Dear colleague,

A soft backside reveal must remove enough silicon for the most deeply buried via to stand clear of the surface, and it must stop before the liner is consumed on the via that emerged first. I shall show that, under the premises set out below, one etch time can meet both demands if and only if

$$p_{\min}+D<S\,t_L .$$

Here $p_{\min}$ is the least useful protrusion, $D$ the full range of protrusion over the wafer, $S$ the silicon-to-liner selectivity and $t_L$ the thickness of the liner on the via tip. Protrusion is counted from the silicon surface to the position that the outer face of the tip liner had before the etch. After the proof I convert the condition to the other heights you might measure, extend it to an isotropic etch and to an uneven etch rate, and work through one example.

## 1. Geometry and premises

The wafer contains a finite number of blind copper vias, labelled by $i$. At the site of each via, let $z$ be the distance from the front face of the silicon, increasing toward the back. I place the wafer with its back face upward, so that "above" means larger $z$.

The hole of via $i$ has depth $H_i$. Its closed end, the tip, is lined with oxide, so the outer face of the tip liner lies at $z=H_i$ and the copper ends at $z=H_i-t_L$. After grinding, the back surface of the silicon at that site lies at $z=T_i$. The thickness of silicon over the tip, which I call the cover, is

$$c_i=T_i-H_i . \tag{1}$$

Its smallest and largest values on the wafer are $c_{\min}$ and $c_{\max}$. The derivation uses five premises.

1. **Shape.** Each via is a circular cylinder with a flat tip, and $t_L$ is the same on every via. The back surface is flat in the neighbourhood of each via, though its height may differ from site to site.
2. **Soft reveal.** Grinding leaves every tip buried and every liner whole, so $c_i>0$. The tips are then uncovered by an etch, which does not go through the wafer.
3. **Etch law.** Exposed silicon recedes in the $-z$ direction at a constant rate $R$, and exposed liner at the constant rate $R/S$, with $S>1$. A material starts to etch at the moment it is uncovered.
4. **Common etch.** The rate $R$, the selectivity $S$ and the etch time $\tau$ are the same at all sites.
5. **Acceptance.** A via is accepted if its protrusion is at least $p_{\min}>0$ and the liner left on its tip is at least as thick as a reserve $t_r$, where $0<t_r<t_L$. A liner is called unbroken if any positive thickness is left.

## 2. One via

The silicon surface at site $i$ starts at $T_i$ and descends at the rate $R$. After the time $\tau$ it lies at

$$z_i^{\mathrm{Si}}=T_i-E,\qquad E=R\tau . \tag{2}$$

I call $E$ the etch depth. Since $R$ is constant, choosing $E$ is the same as choosing the time.

The protrusion is the height of the original outer face of the tip liner above the present silicon surface. From (1) and (2),

$$p_i=H_i-z_i^{\mathrm{Si}}=E-c_i . \tag{3}$$

The reference level $H_i$ is fixed in the wafer and does not move as the liner erodes. A negative $p_i$ means that the tip is still buried under a thickness $|p_i|$ of silicon.

The tip is uncovered when $p_i=0$, at the time $\tau_i=c_i/R$. By premise 3 the liner loses nothing before that moment and recedes at the rate $R/S$ afterwards. As long as some liner remains, the thickness lost by a time $\tau\ge\tau_i$ is

$$\int_{\tau_i}^{\tau}\frac{R}{S}\,d\tau'=\frac{R\tau-R\tau_i}{S}=\frac{E-c_i}{S}=\frac{p_i}{S}. \tag{4}$$

The protrusion and the liner loss accumulate over the same interval of time, which is why their ratio is the ratio of the two rates. The thickness $\ell_i$ left on the tip is therefore a function of the protrusion alone:

$$\ell_i=\begin{cases}t_L, & p_i\le 0,\\ t_L-p_i/S, & 0\le p_i\le S t_L,\\ 0, & p_i\ge S t_L .\end{cases} \tag{5}$$

The liner breaks when the protrusion reaches $St_L$. Because $0<t_r<t_L$, the demand $\ell_i\ge t_r$ is decided on the middle branch of (5), where it reads $p_i\le S(t_L-t_r)$. Both demands of premise 5 have now become bounds on one quantity:

$$p_{\min}\le p_i\le B,\qquad B=S\,(t_L-t_r). \tag{6}$$

I call $B$ the protrusion budget.

## 3. All vias together

By premise 4, all vias share one value of $E$. According to (3), the via with the least cover has the largest protrusion, $E-c_{\min}$, and the via with the most cover has the smallest, $E-c_{\max}$. I call them the tallest and the shortest via. The full range of protrusion is their difference,

$$D=(E-c_{\min})-(E-c_{\max})=c_{\max}-c_{\min}. \tag{7}$$

The etch depth has cancelled. Etching longer raises all protrusions by the same amount and leaves their range at the value set by via formation and grinding.

The lower bound in (6) holds for every via if and only if it holds for the shortest, that is, if $E-c_{\max}\ge p_{\min}$. The upper bound holds for every via if and only if it holds for the tallest, that is, if $E-c_{\min}\le B$. The etch depths at which all vias are accepted are thus those with

$$E_{\mathrm{lo}}\le E\le E_{\mathrm{hi}},\qquad E_{\mathrm{lo}}=c_{\max}+p_{\min},\qquad E_{\mathrm{hi}}=c_{\min}+B . \tag{8}$$

This interval is the process window. Subtracting its edges and using (7) gives its width,

$$W=E_{\mathrm{hi}}-E_{\mathrm{lo}}=S\,(t_L-t_r)-p_{\min}-D . \tag{9}$$

If $W<0$, every etch depth is either below $E_{\mathrm{lo}}$, so that the shortest via is too low, or above $E_{\mathrm{hi}}$, so that the tallest has lost too much liner. If $W\ge0$, the choice $E=E_{\mathrm{lo}}$ satisfies (8), and it is a positive depth because $c_{\max}$ and $p_{\min}$ are positive. An etch time at which every via is accepted therefore exists if and only if

$$p_{\min}+D\le S\,(t_L-t_r). \tag{10}$$

Now ask for no more than unbroken liners. Since the vias are finite in number, all liners are unbroken precisely when all are at least as thick as some positive reserve, however small. Inequality (10) can be met with some $t_r>0$ precisely when its left side lies below $St_L$. Hence all vias can be revealed to a useful height with unbroken liners if and only if

$$\boxed{\,p_{\min}+D<S\,t_L\,} \tag{11}$$

The equality $p_{\min}+D=St_L$ marks the boundary of feasibility. There the liner of the tallest via vanishes at the instant at which the shortest via reaches $p_{\min}$.

## 4. What the condition implies

At the earliest acceptable moment, $E=E_{\mathrm{lo}}$, the tallest via protrudes by $p_{\min}+D$. Further etching thins its liner, so by (5) the most that any useful reveal can leave on that via is

$$\ell^{*}=t_L-\frac{p_{\min}+D}{S}, \tag{12}$$

provided that (11) holds. Solving (10) for the selectivity gives

$$S\ge S_{\min}=\frac{p_{\min}+D}{t_L-t_r}, \tag{13}$$

and for liners that are merely unbroken the requirement is $S>(p_{\min}+D)/t_L$.

The rate $R$ does not appear in (9). Slowing the etch at fixed selectivity lengthens the window in time, which is $W/R$, but cannot open a closed one. Adding the same thickness to every cover shifts both edges of (8) equally and leaves $W$ unchanged. The window widens if you raise $S$ or $t_L$, or lower $D$, $p_{\min}$ or $t_r$, with the other quantities held fixed.

When the window is closed, (6) still tells you which vias are accepted. At etch depth $E$ they are those whose covers satisfy $E-B\le c_i\le E-p_{\min}$. This interval has length $B-p_{\min}$, and changing $E$ slides it along the range of covers. Suppose that the vias are numerous enough to be treated as a continuum, that their covers are spread uniformly over the range $D$, and that $p_{\min}<B<p_{\min}+D$. The accepted fraction is then largest when the interval lies wholly inside the range, where it equals

$$F=\frac{B-p_{\min}}{D}. \tag{14}$$

## 5. The range in terms of depth and thickness

Let $\Delta H$ be the full range of the via depths and $\Delta T$ the full range of the silicon thickness at the via sites, each taken as maximum minus minimum. By (1), no cover exceeds $T_{\max}-H_{\min}$ and none is less than $T_{\min}-H_{\max}$. Subtracting the second bound from the first gives $D\le\Delta T+\Delta H$.

For a lower bound, compare the site of thickest silicon with the site of thinnest silicon. Their thicknesses differ by $\Delta T$ and their via depths by at most $\Delta H$, so their covers differ by at least $\Delta T-\Delta H$. Comparing the shallowest via with the deepest gives, in the same way, a difference of at least $\Delta H-\Delta T$. Since $D$ is no smaller than the difference between any two covers,

$$|\Delta T-\Delta H|\le D\le\Delta T+\Delta H . \tag{15}$$

Both bounds can be reached. Let a site coordinate $x$ run from $-1/2$ to $1/2$, and take

$$T=T_0+x\,\Delta T,\qquad H=H_0\mp x\,\Delta H , \tag{16}$$

with central values $T_0$ and $H_0$. The cover is then $T_0-H_0+x(\Delta T\pm\Delta H)$, and its range is $|\Delta T\pm\Delta H|$. The upper sign puts the deepest vias under the thinnest silicon and gives the largest $D$. The lower sign makes the thickness follow the via depth and gives the smallest.

If you know the two ranges but not how they are paired across the wafer, $p_{\min}+\Delta T+\Delta H\le B$ guarantees a window, and $p_{\min}+|\Delta T-\Delta H|>B$ rules one out. Between these cases you need the cover site by site.

## 6. Other measures of protrusion

Two other heights can serve as the protrusion, and each changes the form of (11).

The first is the height of the copper above the silicon. The copper ends a distance $t_L$ below the reference level, so this height is $q_i=p_i-t_L$. A constant shift does not alter a range, and the range of $q_i$ is again $D$. If your requirement is $q_i\ge q_{\min}$, then $p_{\min}=q_{\min}+t_L$, and (11) becomes

$$q_{\min}+D<(S-1)\,t_L . \tag{17}$$

With a reserve, the same substitution in (10) gives $q_{\min}+D\le(S-1)t_L-St_r$. At fixed hole depths, the tip liner needed for a prescribed copper height is therefore

$$t_L\ge\frac{q_{\min}+D+S\,t_r}{S-1}. \tag{18}$$

The divisor is $S-1$ because each added unit of liner adds $S$ units to the budget and also lowers the end of the copper by one unit.

The second height is the step $h_i$ from the silicon to the top of the eroded liner, which is what you would find by profiling the surface after the etch. The top of the liner has dropped by $p_i/S$, so for $0\le p_i\le St_L$

$$h_i=p_i\left(1-\frac1S\right),\qquad \ell_i=t_L-\frac{h_i}{S-1}. \tag{19}$$

The second relation follows on putting $p_i=Sh_i/(S-1)$ into (5). It lets you infer the remaining liner from a measured step when $S$ and $t_L$ are known. Once all tips are uncovered, and while all liners are unbroken, the steps have the range $D_h=(1-1/S)D$, and the least useful step is $h_{\min}=(1-1/S)p_{\min}$. Multiplying (11) by the positive factor $1-1/S$ gives

$$h_{\min}+D_h<(S-1)\,t_L . \tag{20}$$

Conditions (11), (17) and (20) are one condition written in three ways. The factor is $S$ when you count to the original liner face, and $S-1$ when you count to the copper or to the eroded liner.

## 7. An etch that also attacks the sidewall

Premise 3 leaves the side of the via untouched. For this section I replace it by isotropic etching: every exposed surface recedes along its normal, at the rate $R$ in silicon and $R/S$ in the liner. Let the sidewall liner have thickness $t_s$.

By Huygens' construction, a front with a prescribed normal speed reaches a point in the least travel time over all paths from the initial surface. Multiplying that time by $R$ expresses it as an etch depth. The cost of a path is then its length in silicon plus $S$ times its length in liner. Every point of the silicon is reached by a vertical path through silicon, and no path is cheaper because $S>1$. The silicon surface therefore still obeys (2).

Count the cost from the moment the front reaches the plane of the tip, so that the cost equals the protrusion $p$. Let $y$ be the depth below that plane. A path to the copper enters the liner for the last time either through the top face or through the side face.

A path through the top face crosses at least $t_L$ of liner and costs at least $St_L$. The path along the axis of the via has just this cost.

A path that enters the side face at depth $y$ costs at least $y$ up to its entry, and a descent through the silicon along the wall achieves this. For $y\ge t_L$ the copper lies a distance $t_s$ away, and the total $y+St_s$ is least at $y=t_L$. For $0\le y\le t_L$ the nearest copper is the rim of its flat end, and the total is

$$f(y)=y+S\sqrt{t_s^2+(t_L-y)^2}. \tag{21}$$

This function is convex, and its derivative vanishes where

$$\frac{S\,(t_L-y)}{\sqrt{t_s^2+(t_L-y)^2}}=1 .$$

Squaring gives $(S^2-1)(t_L-y)^2=t_s^2$. With $k=\sqrt{S^2-1}$, the minimum lies at $y^{*}=t_L-t_s/k$, where the square root in (21) equals $St_s/k$. Hence

$$f(y^{*})=t_L-\frac{t_s}{k}+\frac{S^2t_s}{k}=t_L+t_s\sqrt{S^2-1}. \tag{22}$$

If $y^{*}<0$, the least cost on the side face is $f(0)$. Both $f(0)$ and the expression (22) then exceed $St_L$, the latter because $t_s>kt_L$ makes it larger than $S^2t_L$, and the top face decides. In either case the copper is first exposed at the protrusion

$$p_b=\min\left(St_L,\;t_L+t_s\sqrt{S^2-1}\right). \tag{23}$$

The argument of Section 3 needs nothing about the liner except the protrusion at which it breaks. For isotropic etching the condition for unbroken liners is thus $p_{\min}+D<p_b$. It coincides with (11) when $t_s\sqrt{S^2-1}\ge(S-1)t_L$, that is, when

$$t_s\ge t_L\sqrt{\frac{S-1}{S+1}} . \tag{24}$$

A sidewall at least as thick as the tip liner satisfies (24) for every $S>1$. For such a sidewall the result with a reserve, (10), also carries over. Every point of the original outer surface is then at least $t_L$ from the copper, and the front penetrates the liner by at most $p/S$. At least $t_L-p/S$ remains everywhere, and this value is taken on the axis.

## 8. An uneven etch rate

Return to premise 3 and relax premise 4. Let the silicon rate at site $i$ be $R(1+\varepsilon_i)$, constant in time, with $|\varepsilon_i|\le u$ and $0<u<1$. Keep the selectivity the same everywhere. With $E=R\tau$ now the nominal etch depth, the protrusion is

$$p_i=(1+\varepsilon_i)E-c_i .$$

The local silicon and liner rates carry the same factor $1+\varepsilon_i$, so the liner loss is still $p_i/S$, and (5) and (6) stand.

To guarantee acceptance for every pattern of rates within these bounds, you must allow for the slowest etch on the largest cover and the fastest etch on the smallest cover. These two cases require $(1-u)E-c_{\max}\ge p_{\min}$ and $(1+u)E-c_{\min}\le B$, and every other case lies between them. The guaranteed window is

$$\frac{E_{\mathrm{lo}}}{1-u}\le E\le\frac{E_{\mathrm{hi}}}{1+u}. \tag{25}$$

It contains a point if and only if $(1+u)E_{\mathrm{lo}}\le(1-u)E_{\mathrm{hi}}$. Inserting $E_{\mathrm{lo}}=c_{\min}+D+p_{\min}$ and $E_{\mathrm{hi}}=c_{\min}+B$, and collecting the terms in $c_{\min}$, gives

$$(1+u)(p_{\min}+D)+2u\,c_{\min}\le(1-u)\,B , \tag{26}$$

which reduces to (10) as $u\to0$. Solving the same inequality for $u$ gives the largest tolerable rate deviation,

$$u_{\max}=\frac{E_{\mathrm{hi}}-E_{\mathrm{lo}}}{E_{\mathrm{hi}}+E_{\mathrm{lo}}}=\frac{W}{2E_0}, \tag{27}$$

where $E_0=(E_{\mathrm{lo}}+E_{\mathrm{hi}})/2$ is the centre of the window (8).

The cover itself now matters, because differences in rate build up differences in etched depth while the tips are still buried. Solving (26) for it gives

$$c_{\min}\le c^{*}=\frac{(1-u)B-(1+u)(p_{\min}+D)}{2u}. \tag{28}$$

To guarantee acceptance for every pattern of rates within these bounds, grinding must leave a smallest cover that is positive, by premise 2, and no greater than $c^{*}$.

## 9. Numerical illustration

Take copper vias in holes of diameter 10 µm and central depth $H_0=$ 100 µm, with an oxide liner of $t_L=$ 500 nm at the tip. The remaining inputs are assumed parameters of a model process, and the results belong to that model:

- a sidewall liner of $t_s=$ 500 nm;
- a central silicon thickness after grinding of $T_0=$ 110 µm;
- full ranges $\Delta T=$ 3 µm and $\Delta H=$ 2 µm, paired as in (16) with the upper sign and with $x$ uniformly distributed;
- a least useful copper height of $q_{\min}=$ 2 µm and a liner reserve of $t_r=$ 100 nm;
- a silicon etch rate of $R=$ 50 nm/s and a selectivity of $S=$ 30.

The covers run from $c_{\min}=$ 7.50 µm to $c_{\max}=$ 12.50 µm, so $D=$ 5.00 µm. The required copper height corresponds to $p_{\min}=q_{\min}+t_L=$ 2.50 µm. The left side of (11) is then 7.50 µm, below the right side, $St_L=$ 15.00 µm. All vias can be revealed with unbroken liners.

With the reserve, the budget is $B=$ 12.00 µm. The window (9) is $W=$ 4.50 µm wide, or 90 s of etch time. Equations (3), (5) and (8) give the state of the wafer at its edges and at its centre:

| Position in window | $E$ (µm) | $\tau$ (s) | Smallest $p$ (µm) | Largest $p$ (µm) | Thinnest liner (nm) |
|---|---|---|---|---|---|
| Lower edge | 15.00 | 300 | 2.50 | 7.50 | 250 |
| Centre | 17.25 | 345 | 4.75 | 9.75 | 175 |
| Upper edge | 19.50 | 390 | 7.00 | 12.00 | 100 |

The liner in the first row is $\ell^{*}$ of (12), and that in the last row is the reserve. At the centre, (19) says that you would measure steps from 4.592 µm to 9.425 µm. By (18), a window would remain for tip liners down to 345 nm.

The sidewall is as thick as the tip liner and exceeds the threshold (24) of 484 nm, so the same window holds if the etch is isotropic. The path through the side would reach the copper at a protrusion of 15.49 µm, after the path through the tip.

The largest tolerable rate deviation (27) is 13.0 %. For an assumed deviation bound of $u=$ 5 %, the guaranteed window (25) runs from 15.79 µm to 18.57 µm. By (28) it stays open for smallest covers up to $c^{*}=$ 35.25 µm.

With an even rate again, unbroken liners need a selectivity above 15.0, and keeping the reserve needs at least $S_{\min}=$ 18.75. At an assumed lower selectivity of 12, the product $St_L$ is 6.00 µm and (11) fails. The liner of the tallest via then breaks at an etch depth of 13.50 µm, when the shortest via protrudes by 1.00 µm and still lacks 1.50 µm. By (14), the best choice of etch time then yields 46 % of the vias with both the required height and the liner reserve.

The etch depth that the shortest via needs, $E_{\mathrm{lo}}$, is compared in the figure with the depths at which the tallest via is down to its reserve and loses its liner, as $S$ varies with the same covers, $p_{\min}=$ 2.50 µm, $t_L=$ 500 nm and $t_r=$ 100 nm. The depth needed stays at 15.00 µm while both limits rise linearly, so a reveal with unbroken liners becomes possible above $S=$ 15.0. The window (8) opens at $S_{\min}=$ 18.75, and to the right of that crossing its width $W$ is the vertical gap between $E_{\mathrm{lo}}$ and $E_{\mathrm{hi}}$.

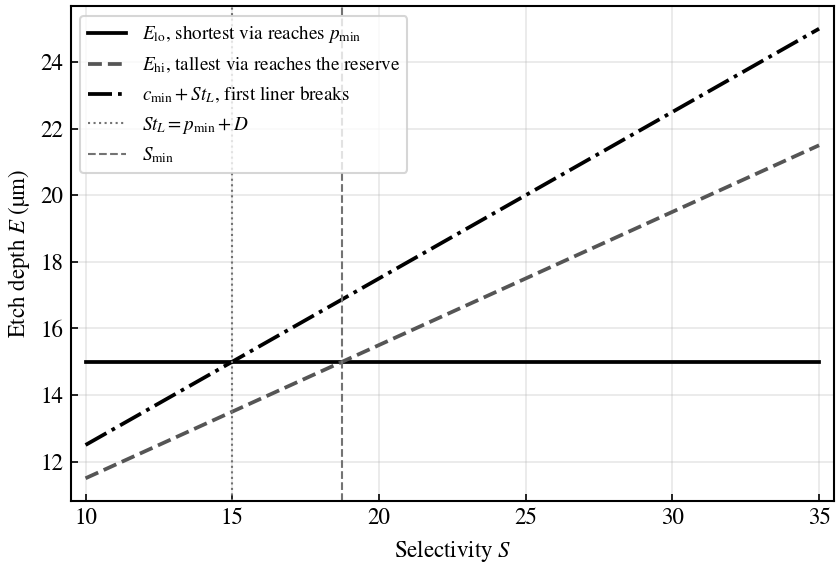

